Your green curve in (b) does stay below the 50 MPa line, so within that panel the dislocation glides. The misreading is in taking this as enough to choose $d=0.25$ nm for a crystal that must slip at 50 MPa. Panel (b) shows only one of the two ways of counting atoms that are compared in (c).

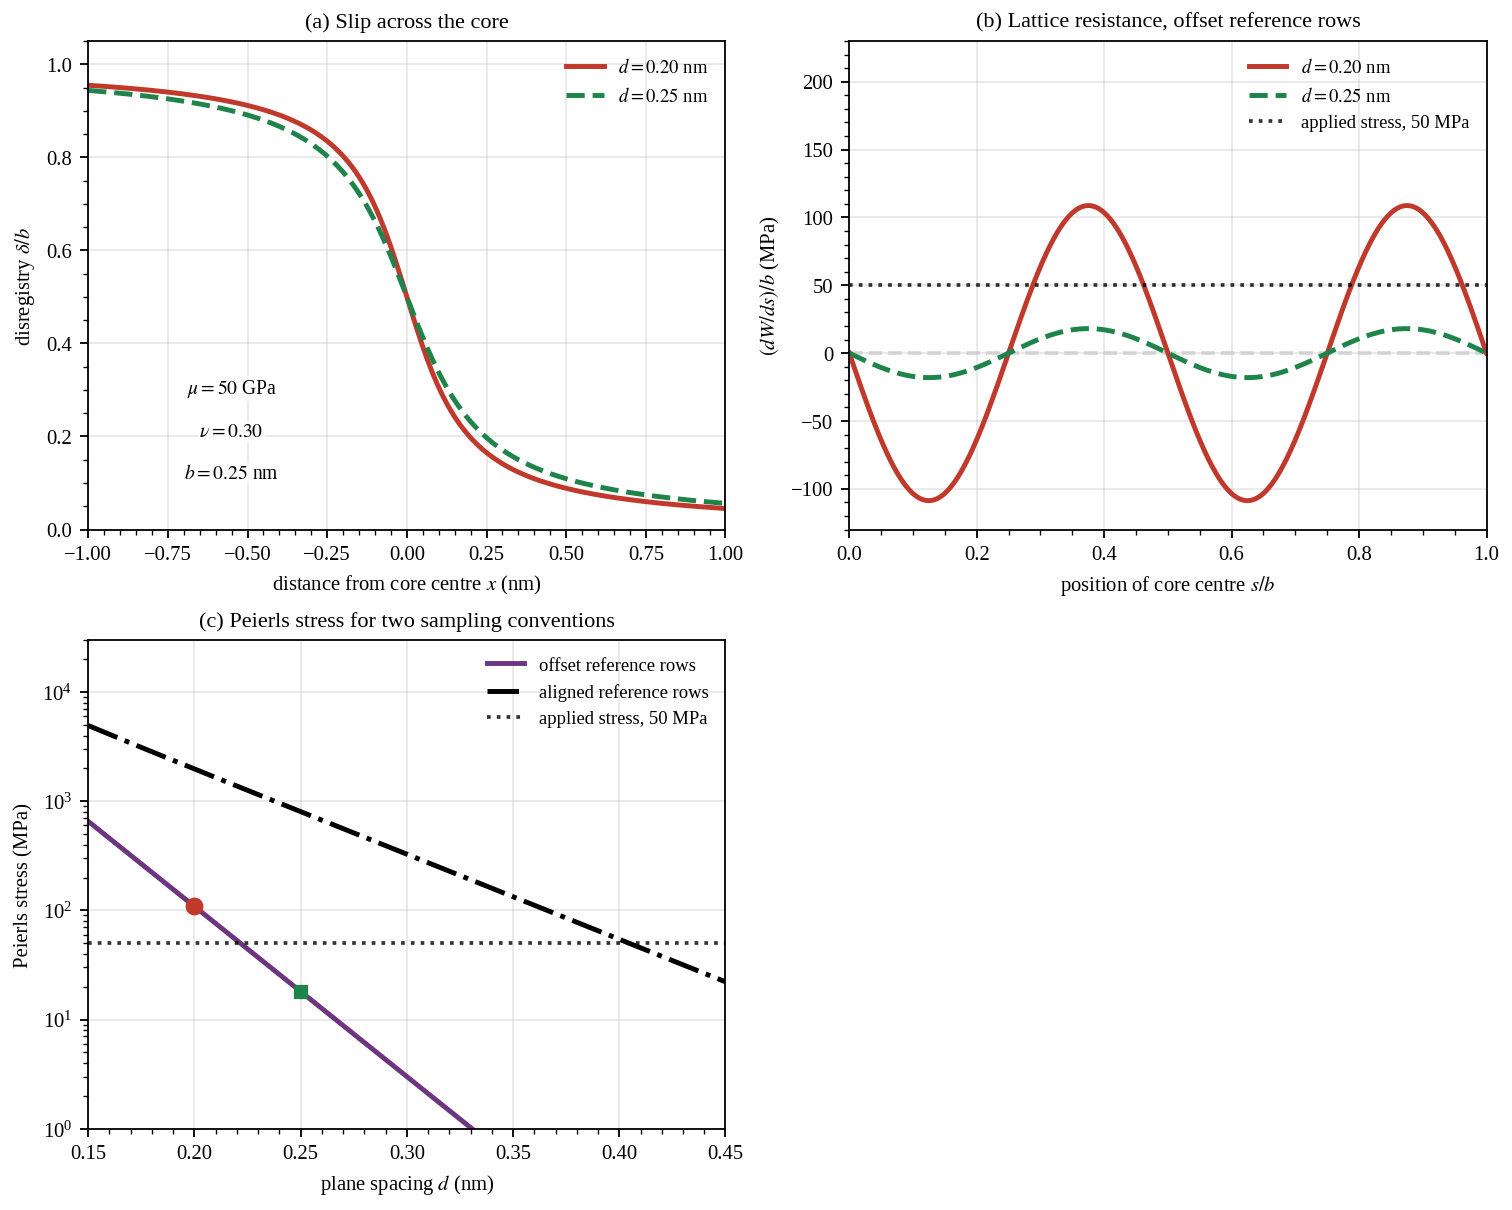

In (c), start at the green square and go straight up to the black dash-dotted line. You land near 800 MPa, about 16 times your applied stress. By that count, the same dislocation is firmly stuck.

Both lines use the same elastic model of an edge dislocation, with the same core. They differ in where the misfit energy between the two facing atomic planes is sampled. With offset rows, the sites lie every half Burgers length $b/2$, which is why (b) shows two full waves per $b$. The strongest ripples from the two rows cancel. With aligned rows they add, and the Peierls stress (the stress above which the dislocation finds no resting place) is much higher. The elastic theory can't tell you which count to use, so choose a spacing that passes both:

- **It must glide at 50 MPa:** the black line decides. Find where it crosses the dotted line and stay to the right, with some margin. At $d=0.45$ nm it reads just over 20 MPa, so your stress exceeds the threshold by a factor of more than two.
- **It must hold at 50 MPa:** now the purple line decides, and you stay to the left of its crossing. The red dot at $d=0.20$ nm qualifies, again with a factor of about two.

Your 0.25 nm lies between the two crossings, where the verdict depends on the count.

Treat these as choices within the model, with $\mu$, $\nu$ and $b$ fixed. It moves a rigid core and leaves out temperature, so the two lines aren't guaranteed bounds for a real crystal. For that you'd need an atomistic calculation of the core.